Dear colleague,

With the drain at zero bias and the gate driven into forward conduction, the real parts of the measured impedances contain the contact and access resistances, fractions of the channel resistance and the differential resistance of the gate diode. For evenly distributed gate current the relations are
\begin{equation}
\begin{aligned}
\mathrm{Re}\,Z_{11}&=R_g+R_s+\tfrac13R_{ch}+\frac{nkT}{qI_g},\\
\mathrm{Re}\,Z_{12}&=\mathrm{Re}\,Z_{21}=R_s+\tfrac12R_{ch},\\
\mathrm{Re}\,Z_{22}&=R_s+R_d+R_{ch}.
\end{aligned}
\label{eq:result}
\end{equation}
The gate current itself produces a voltage drop along the channel, so even distribution is a limit. I therefore solve the channel with its own voltage drop included, obtain \eqref{eq:result} as the limit of small drop, and find the first corrections that strong forward bias brings.

\paragraph{Premises and conventions.}
Port 1 is gate to source and port 2 is drain to source. Currents $i_1$ and $i_2$ are counted positive into the gate and the drain, and $Z_{ab}$ is the voltage at port $a$ per unit current into port $b$, with the other port open to signal current. The model rests on these premises.
\begin{enumerate}
\item The gated channel has length $L$ and total resistance $R\equiv R_{ch}$, spread evenly over $L$ and independent of the gate voltage. Nothing varies across the width.
\item The gate metal above the channel is an equipotential. Its resistance and that of its feed are lumped in $R_g$. The source and drain access regions are lumped in $R_s$ and $R_d$.
\item The local gate current follows the forward exponential law with ideality factor $n$. I write $V_0=nkT/q$.
\item The frequency is low enough for the displacement current through the gate junction to be left out. Pad admittances have been removed. Lead inductances are in series with $R_g$, $R_s$ and $R_d$.
\item Zero drain bias means that the two ends of the gated channel have the same dc potential.
\item The signal voltages across the junction are small compared with $V_0$.
\end{enumerate}

\paragraph{The dc current profile.}
Let $x$ run from the source end to the drain end of the gated channel, and set $\xi=2x/L-1$, so that the ends lie at $\xi=-1$ and $\xi=+1$. Let $\varphi(\xi)$ be the dc channel potential and $I(\xi)$ the channel current, positive toward the source. Let $J(\xi)$ be the gate current per unit of $x/L$, so that $I_g=\frac12\int_{-1}^{1}J\,d\xi$. Ohm's law and current conservation give
\begin{equation}
\frac{d\varphi}{d\xi}=\frac R2\,I,\qquad \frac{dI}{d\xi}=-\frac J2 .
\label{eq:line}
\end{equation}
The minus sign arises because current injected in a short element adds to the current toward the source on the element's source side, so $I$ falls as $\xi$ increases. The junction voltage $U=V_G-\varphi$, with $V_G$ the dc potential of the gate metal, then obeys
\begin{equation}
U''=\frac R4\,J,\qquad J=J_0\,e^{U/V_0},
\label{eq:dc}
\end{equation}
where a prime means $d/d\xi$.

By premise 5, $U(-1)=U(1)$. Two solutions of \eqref{eq:dc} with the same end values would differ by a function $d$ with $d''$ equal to a positive factor times $d$. Such a function can have neither a positive maximum nor a negative minimum inside the interval, so $d=0$ and the solution is unique. Its mirror image is also a solution with the same end values. Hence $U$ is even and $U'(0)=0$. With $U(0)=U_c$, the solution is
\begin{equation}
U=U_c-2V_0\ln\cos a\xi,\qquad 2a^2V_0=\frac R4J_0e^{U_c/V_0},
\label{eq:dcsol}
\end{equation}
because two derivatives of the logarithm give $U''=2a^2V_0\sec^2a\xi$, while the exponential gives $J=J_0e^{U_c/V_0}\sec^2a\xi$. Finiteness of $U$ at the ends requires $0<a<\pi/2$. Therefore
\begin{equation}
J=\frac{8a^2V_0}{R}\sec^2a\xi,\qquad
I_g=\frac12\int_{-1}^{1}J\,d\xi=\frac{8V_0}{R}\,a\tan a .
\label{eq:J}
\end{equation}
The strength of the current crowding is thus set by one number,
\begin{equation}
\kappa\equiv\frac{R_{ch}I_g}{V_0}=\frac{qR_{ch}I_g}{nkT}=8a\tan a .
\label{eq:kappa}
\end{equation}
Since $a\tan a$ rises from zero without bound on $0<a<\pi/2$, each gate current fixes one value of $a$. For $\kappa\to0$ we have $a\to0$ and $J\to I_g$ at every $\xi$, which is uniform conduction.

The symmetry also settles what you must apply at the terminals. Half of $I_g$ leaves through each access region, so the external dc drain voltage that satisfies premise 5 is
\begin{equation}
V_{DS}=\tfrac12I_g(R_s-R_d).
\label{eq:vds}
\end{equation}
It vanishes for $R_s=R_d$.

\paragraph{The signal equation.}
Take the source end of the gated channel as the signal reference for now. Let $v(\xi)$ be the signal potential of the channel, $v_g$ that of the gate metal above it, $w=v_g-v$ the signal across the junction, and $i(\xi)$ the signal current toward the source. Linearising the exponential law gives the signal injection
\begin{equation}
j(\xi)=\frac{J(\xi)}{V_0}\,w(\xi).
\label{eq:inj}
\end{equation}
The relations \eqref{eq:line} hold for the signal quantities too, since $R$ is constant. They yield $w'=-\frac R2i$ and, with \eqref{eq:J},
\begin{equation}
w''=\frac{R}{4V_0}Jw=2a^2\sec^2(a\xi)\,w .
\label{eq:ac}
\end{equation}
One even and one odd solution are
\begin{equation}
f_e=1+a\xi\tan a\xi,\qquad f_o=\tan a\xi .
\label{eq:modes}
\end{equation}
To check the first, differentiate:
\begin{equation}
\begin{aligned}
f_e'&=a\tan a\xi+a^2\xi\sec^2a\xi,\\
f_e''&=2a^2\sec^2a\xi+2a^3\xi\sec^2a\xi\tan a\xi
=2a^2\sec^2(a\xi)\,f_e .
\end{aligned}
\end{equation}
For the second, $f_o'=a\sec^2a\xi$ and $f_o''=2a^2\sec^2(a\xi)\,f_o$. At the drain end the slopes are
\begin{equation}
D_e=a\tan a+a^2\sec^2a,\qquad D_o=a\sec^2a .
\end{equation}
At the source end the slopes are $-D_e$ and $D_o$, because the derivative of an even function is odd and that of an odd function is even.

The channel current toward the source is $i_2$ at the drain end and $i_1+i_2$ at the source end. With $w=Af_e+Bf_o$ these conditions read
\begin{equation}
\begin{aligned}
AD_e+BD_o&=-\tfrac R2\,i_2,\\
-AD_e+BD_o&=-\tfrac R2\,(i_1+i_2).
\end{aligned}
\end{equation}
Their difference and their sum give
\begin{equation}
A=\frac{R\,i_1}{4D_e},\qquad B=-\frac{R\,(i_1+2i_2)}{4D_o}.
\label{eq:AB}
\end{equation}

\paragraph{The impedances of the gated channel.}
At the source end $v=0$, so the gate voltage is $v_g=w(-1)$. The drain-end voltage is $v_d=v_g-w(1)$. With the end values of \eqref{eq:modes},
\begin{equation}
v_g=A(1+a\tan a)-B\tan a,\qquad v_d=-2B\tan a .
\end{equation}
Define
\begin{equation}
S=\frac{\tan a}{D_o}=\frac{\sin2a}{2a},\qquad
H=\frac{1+a\tan a}{a\tan a+a^2\sec^2a}.
\end{equation}
Inserting \eqref{eq:AB} and reading off the coefficients of $i_1$ and $i_2$, we find
\begin{equation}
z_{11}=\frac R4\,(S+H),\qquad z_{12}=z_{21}=\frac R2\,S,\qquad z_{22}=RS .
\label{eq:z}
\end{equation}

The source access region carries $i_1+i_2$, the gate feed carries $i_1$ and the drain access region carries $i_2$. Their voltage drops add $R_s$ to all four elements, $R_g$ to the first and $R_d$ to the last. The inductances add imaginary terms. Hence
\begin{equation}
\begin{aligned}
\mathrm{Re}\,Z_{11}&=R_g+R_s+z_{11},\\
\mathrm{Re}\,Z_{12}&=R_s+z_{12},\\
\mathrm{Re}\,Z_{22}&=R_s+R_d+z_{22}.
\end{aligned}
\label{eq:full}
\end{equation}

\paragraph{The limit of even conduction.}
Small $\kappa$ means small $a$. From $\tan a=a+\frac{a^3}{3}+\frac{2a^5}{15}+\dots$ and its derivative $\sec^2a=1+a^2+\frac{2a^4}{3}+\dots$ we get
\begin{equation}
\begin{aligned}
S&=1-\frac{2a^2}{3}+O(a^4),\\
H&=\frac{1+a^2+\frac{a^4}{3}+\dots}{2a^2+\frac{4a^4}{3}+\frac{4a^6}{5}+\dots}
=\frac1{2a^2}+\frac16-\frac{13a^2}{90}+O(a^4),\\
\frac1\kappa&=\frac1{8a^2\left(1+\frac{a^2}{3}+\frac{2a^4}{15}+\dots\right)}
=\frac1{8a^2}-\frac1{24}-\frac{a^2}{360}+O(a^4).
\end{aligned}
\end{equation}
The term $1/(8a^2)$ in $z_{11}/R$ is removed by subtracting $1/\kappa$:
\begin{equation}
\begin{aligned}
\frac{z_{11}}R-\frac1\kappa
&=\left(\frac14+\frac1{24}+\frac1{24}\right)
-a^2\left(\frac16+\frac{13}{360}-\frac1{360}\right)+O(a^4)\\
&=\frac13-\frac{a^2}{5}+O(a^4).
\end{aligned}
\end{equation}
By \eqref{eq:kappa}, $a^2=\kappa/8+O(\kappa^2)$ and $R/\kappa=V_0/I_g$. The channel impedances are therefore
\begin{equation}
\begin{aligned}
z_{11}&=\frac{nkT}{qI_g}+R_{ch}\left(\frac13-\frac{\kappa}{40}+O(\kappa^2)\right),\\
z_{12}&=R_{ch}\left(\frac12-\frac{\kappa}{24}+O(\kappa^2)\right),\\
z_{22}&=R_{ch}\left(1-\frac{\kappa}{12}+O(\kappa^2)\right).
\end{aligned}
\label{eq:series}
\end{equation}
Dropping the terms that vanish with $\kappa$ and inserting the rest in \eqref{eq:full} gives \eqref{eq:result}.

\paragraph{Where the fractions come from.}
Integrate \eqref{eq:inj} over the gate. The left side is $i_1$, and $w=v_g-v$ on the right gives
\begin{equation}
v_g=\frac{V_0}{I_g}\,i_1+\frac12\int_{-1}^{1}\frac{J}{I_g}\,v\,d\xi .
\label{eq:mean}
\end{equation}
The gate voltage is the drop across the whole diode plus the mean channel potential, weighted with the dc gate current. This holds for every $\kappa$ within the premises.

First drive the gate with the drain open, $i_2=0$. From \eqref{eq:AB},
\begin{equation}
\frac{j}{i_1}=2a^2\sec^2(a\xi)\left(\frac{f_e}{D_e}-\frac{f_o}{D_o}\right)\longrightarrow1
\qquad(a\to0),
\end{equation}
since $D_e\to2a^2$ to leading order while $f_o/D_o$ stays finite. The signal current is injected evenly. With $u=x/L$, the channel current toward the source is then $i_1(1-u)$, and
\begin{equation}
v=R_{ch}i_1\int_0^u(1-t)\,dt=R_{ch}i_1\left(u-\frac{u^2}{2}\right).
\end{equation}
Its value at the drain end is $\frac12R_{ch}i_1$, and its mean over the gate is $\left(\frac12-\frac16\right)R_{ch}i_1=\frac13R_{ch}i_1$. These are the fractions in $Z_{21}$ and $Z_{11}$.

Now drive the drain with the gate open to signal current, $i_1=0$. Then $A=0$, and $j=-4a^2\sec^2(a\xi)\,i_2f_o/D_o$ tends to zero with $a$. The channel carries $i_2$ throughout, so $v=R_{ch}i_2u$. The drain end sees $R_{ch}i_2$, and the gate sees the mean, $\frac12R_{ch}i_2$. This reproduces $Z_{22}$ and confirms reciprocity.

\paragraph{What this means for extraction.}
In the range where \eqref{eq:result} applies, plot $\mathrm{Re}\,Z_{11}$ against $1/I_g$. The slope is $nkT/q$ and the intercept is $X_{11}=R_g+R_s+\frac13R_{ch}$. Together with $X_{12}=\mathrm{Re}\,Z_{12}$ and $X_{22}=\mathrm{Re}\,Z_{22}$ you have three equations for four resistances, so one more relation is needed. If $R_{ch}$ is known independently,
\begin{equation}
\begin{aligned}
R_s&=X_{12}-\tfrac12R_{ch},\\
R_d&=X_{22}-X_{12}-\tfrac12R_{ch},\\
R_g&=X_{11}-X_{12}+\tfrac16R_{ch}.
\end{aligned}
\label{eq:extract}
\end{equation}
One combination is free of crowding. Since $z_{22}=2z_{12}$ in \eqref{eq:z},
\begin{equation}
2\,\mathrm{Re}\,Z_{12}-\mathrm{Re}\,Z_{22}=R_s-R_d
\label{eq:diff}
\end{equation}
for every $\kappa$, and it needs no knowledge of $R_{ch}$.

Raising the gate current without bound does not lead to the intercepts of \eqref{eq:result}. Using \eqref{eq:kappa} to replace $R$ in \eqref{eq:z}, we have
\begin{equation}
\begin{aligned}
z_{12}&=\frac{4V_0}{I_g}\sin^2a,\qquad z_{22}=\frac{8V_0}{I_g}\sin^2a,\\
z_{11}&=\frac{V_0}{I_g}\left[2\sin^2a+\frac{2\sin a\,(\cos a+a\sin a)}{a+\sin a\cos a}\right].
\end{aligned}
\end{equation}
For $\kappa\to\infty$, $a\to\pi/2$ and the bracket tends to 4. All channel impedances then fall to zero as $1/I_g$, and $\mathrm{Re}\,Z_{11}$ approaches $R_g+R_s$ with slope $4nkT/q$. The intercept that contains $\frac13R_{ch}$ must therefore be extrapolated from points with small $\kappa$.

The inverse crowding strength $1/\kappa$, proportional to $1/I_g$ at fixed $R_{ch}$ and $nkT/q$, is the horizontal axis of the plot of $z_{11}/R_{ch}$, and no other parameter enters. Toward large $1/\kappa$ the full solution approaches the straight line of even conduction, whose intercept is $\frac13$. Toward small $1/\kappa$ it bends below that line and falls to zero.

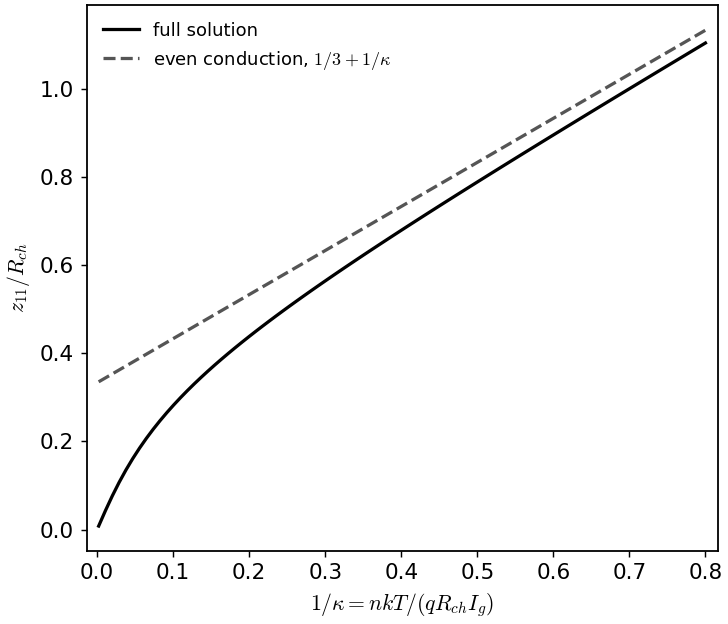

\paragraph{A numerical illustration.}
Consider a model AlGaN/GaN transistor at 300 K with gate length 0.5 $\mu$m, total gate width 200 $\mu$m and forward gate current 20 mA. I assume a sheet resistance of 400 $\Omega$ per square under the gate, an ideality factor of 1.5, and $R_g=$ 1.5 $\Omega$, $R_s=$ 2 $\Omega$ and $R_d=$ 3 $\Omega$. The results belong to this model.

The channel resistance is the sheet resistance times length over width, $R_{ch}=$ 1 $\Omega$. The diode term is $nkT/(qI_g)=$ 1.94 $\Omega$, and \eqref{eq:kappa} gives $\kappa=$ 0.516 and $a=$ 0.251. By \eqref{eq:vds} the external drain voltage must be set to −10 mV. The real parts, in ohms, are as follows.

\begin{center}
\begin{tabular}{lccc}
 & Even conduction \eqref{eq:result} & With $\kappa$ terms \eqref{eq:series} & Full solution \eqref{eq:full}\\
\hline
$\mathrm{Re}\,Z_{11}$ & 5.772 & 5.759 & 5.760\\
$\mathrm{Re}\,Z_{12}$ & 2.500 & 2.479 & 2.479\\
$\mathrm{Re}\,Z_{22}$ & 6.000 & 5.957 & 5.958
\end{tabular}
\end{center}

Crowding lowers all three values. If you took the full $\mathrm{Re}\,Z_{12}$ as data and applied the first line of \eqref{eq:extract}, you would obtain $R_s=$ 1.979 $\Omega$ in place of the assumed 2 $\Omega$. The combination \eqref{eq:diff} returns $R_s-R_d=$ -1.000 $\Omega$, the difference of the assumed values.